Contact-shadowed area in a particle agglomerate

Result. A hard sphere of radius a cannot touch a cap of area fraction a/[2(R + a)] around each contact between equal spheres of radius R. For a particle with Z contacts whose caps do not overlap, the inaccessible fraction of its surface is

F = Z a / [2(R + a)].

I derive this twice, then put in numbers for a bulky Pt precursor on ceria particles.

Premises and notation

I treat the particles as smooth, rigid spheres that touch at points, and the precursor as a rigid sphere, the probe. "Inaccessible" means that the probe cannot touch that point of the particle without overlapping another particle. I write s = R + a. When the probe touches a particle, its centre lies at distance s from the particle's centre. It overlaps another particle if its centre is closer than s to that particle's centre.

I put the origin at the centre of one particle. Its Z touching neighbours have centres at 2R uₖ, where the uₖ are unit vectors and k = 1, ..., Z. I make three further premises:

(i) Every particle that does not touch this one has its centre at least 2s away. A probe touching this particle is then at least 2s − s = s from that centre, so such particles block nothing.
(ii) The caps around different contacts do not overlap.
(iii) The probe can reach every touching position that is free of overlap.

Route 1: the limiting angle and the area of a cap

I take one neighbour and measure the polar angle θ from the line towards it. A probe touching the particle at angle θ has its centre at distance s from the origin, in the same direction. Its distance d from the neighbour's centre follows from the law of cosines:

d² = s² + 4R² − 4Rs cos θ.

The position is blocked if d < s, which means

4R² − 4Rs cos θ < 0, or cos θ > R/s.

The blocked points therefore form a cap centred on the contact. Its half-angle β satisfies

cos β = R/(R + a).

At θ = β the probe touches both particles at once.

The area of the cap on the particle's surface is

∫₀^β 2πR² sin θ dθ = 2πR²(1 − cos β) = 2πR² a/(R + a).

Dividing by 4πR² gives the fraction for one contact:

F₁ = a/[2(R + a)].

By premise (i), no other particles block anything. By premise (ii), the areas of the Z caps add, so F = Z F₁ = Z a/[2(R + a)].

Route 2: the volume of a truncated ball

Here I use no angle and no formula for the area of a cap. I look at where the probe's centre may lie and obtain the area by differentiating a volume.

The points that are at least as far from neighbour k as from the origin lie on the near side of the plane that perpendicularly bisects the line between the two centres. This plane is at distance R from the origin, so the condition is uₖ·x ≤ R. A probe centre with |x| = s is free of overlap with all touching neighbours exactly when uₖ·x ≤ R for every k.

I now take the ball |x| ≤ s and cut off everything beyond the Z planes. Slicing one removed segment into discs parallel to its plane gives its volume:

v(s) = ∫ᴿˢ π(s² − x²) dx = (π/3)(s − R)²(2s + R),

where the integral runs from x = R to x = s.

The removed segments do not overlap. If a point lay beyond two of the planes, I could move it radially outwards to |x| = s. Both products uₖ·x would grow, and the point would end in two blocked caps, against premise (ii). The volume that remains is therefore

V(s) = (4π/3)s³ − Z v(s).

The same argument covers every smaller radius t with R < t ≤ s, because a point in two caps at radius t would move outwards into two caps at radius s.

I can also build the remaining volume from thin spherical shells. Let A(t) be the area of the part of the sphere |x| = t that lies on the near side of all the planes. Then V(s) is the integral of A(t) from t = 0 to t = s, and A(s) = dV/ds, with the derivative taken from below. Since

dv/ds = (π/3)[2(s − R)(2s + R) + 2(s − R)²] = 2πs(s − R),

I find

A(s) = 4πs² − 2πZ s(s − R).

This is the area open to the probe's centre. Radial projection onto the particle multiplies every area on the sphere |x| = s by the same factor R²/s², so fractions are unchanged. The inaccessible fraction is

F = 1 − A(s)/(4πs²) = Z(s − R)/(2s) = Z a/[2(R + a)].

This agrees with Route 1.

Two limits

For a → 0 the fraction goes to zero: each blocked cap shrinks to its contact point, which has no area. For a → ∞ and Z = 1 the fraction goes to 1/2. The probe's surface then becomes a plane, and a plane can touch one of two equal spheres on the half that faces away from the other.

When the caps stay apart

Two caps do not overlap if the angle γ between their contact directions is at least 2β. Two neighbours touching the same particle have centres 4R sin(γ/2) apart. Since they cannot overlap each other, this distance is at least 2R, so γ ≥ 60°. Hence β ≤ 30° guarantees premise (ii) for any arrangement of contacts. In terms of the radii, this reads a/R ≤ 2/√3 − 1.

Numbers for the ceria agglomerate

I read the particle size of 8 nm as a diameter, so R = 4 nm. For the precursor I use an assumed hard-sphere radius a = 0.4 nm. The results below belong to this model.

The cap has a half-angle β = 24.6°, which is below 30°, so the caps stay apart for any arrangement of contacts. Each contact shadows 4.55 % of a particle's surface, or 9.14 nm² on each of the two particles. The rim of the cap lies at a distance R sin β = 1.67 nm from the line joining the centres, which is more than the precursor's own radius.

As a model agglomerate I assume a simple cubic packing and take a particle in its interior, with Z = 6. The inaccessible fraction is

F = 27.3 %.

I can check premises (i) and (iii) for this packing:

- The nearest particles that do not touch the chosen one have centres at 2√2 R. Premise (i) requires 2√2 R ≥ 2s, or a ≤ (√2 − 1)R.
- With a < (√2 − 1)R, the six caps have half-angles below 45° and are separated from one another. The probe can slide over the surface between them to the direction midway between two neighbouring contacts, say x and y.
- From there its centre moves outwards through points (c, c, 0) to (R, R, 0). Its distance from the chosen particle's centre, √2 c, starts at s and grows. Its distances from the other centres stay at or above √2 R, which exceeds s.
- The line through (R, R, 0) parallel to z runs midway between four columns of particles, at distance √2 R from each column's axis. The probe can follow it out of the packing, and by the reverse path it can get in.

Here (√2 − 1)R = 1.66 nm, which is larger than a, so both premises hold.

A particle with six contacts loses three times as much of its surface as one with two, whatever the size of the precursor. The plot shows F against a for Z = 2, 4 and 6, with R fixed at 4 nm and the contacts along the axes of the simple cubic packing. Each curve rises with a but gradually flattens; at the assumed radius, F runs from 9.09 % for two contacts to 27.3 % for six.

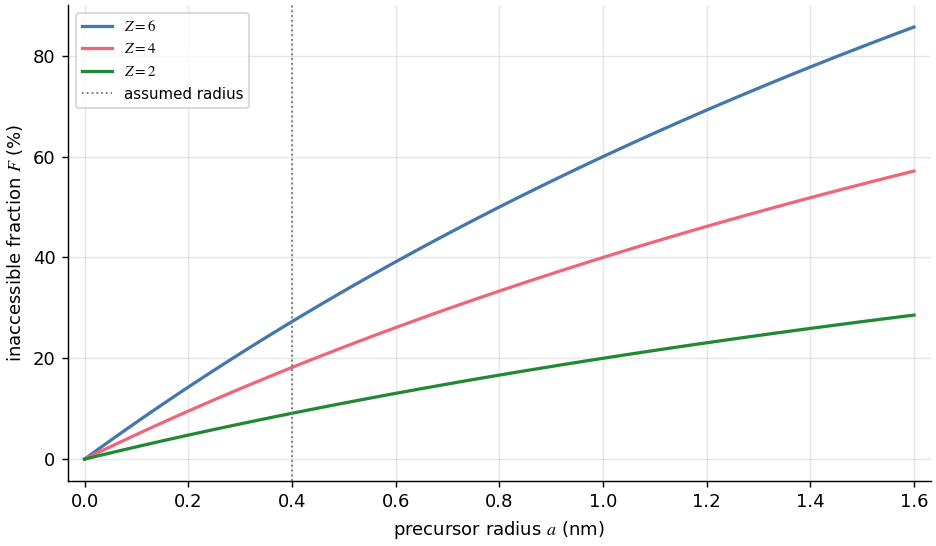

If I also assume that the first Pt pulse deposits the same amount per unit of accessible area everywhere, and nothing on the shadowed area, the interior particle takes up 72.7 % of what an isolated particle takes up.

In an agglomerate where the number of contacts varies from particle to particle, F is linear in Z and all particles have the same area. If the three premises hold for each particle, the inaccessible fraction of the whole agglomerate follows from the same formula with Z replaced by its mean.

What each route assumes

Both routes assume equal, smooth, rigid spheres in point contact, a rigid spherical probe, and premises (i) to (iii). Both describe the bare particles, before any deposit has changed their shape.

Route 1 assumes a single neighbour up to the formula for F₁. It needs premise (ii) in the last step alone, where the areas are added. If the caps did overlap, the blocked area would be that of their union, and Z F₁ would be an upper bound on the fraction blocked by touching neighbours.

Route 2 treats all Z neighbours together and needs premise (ii) earlier, when the removed volumes are subtracted. It relies on the equal radii to place each cutting plane midway between two centres, at a distance R that does not change with s. That is why the derivative of the volume gives the curved area alone, with no contribution from moving flat faces.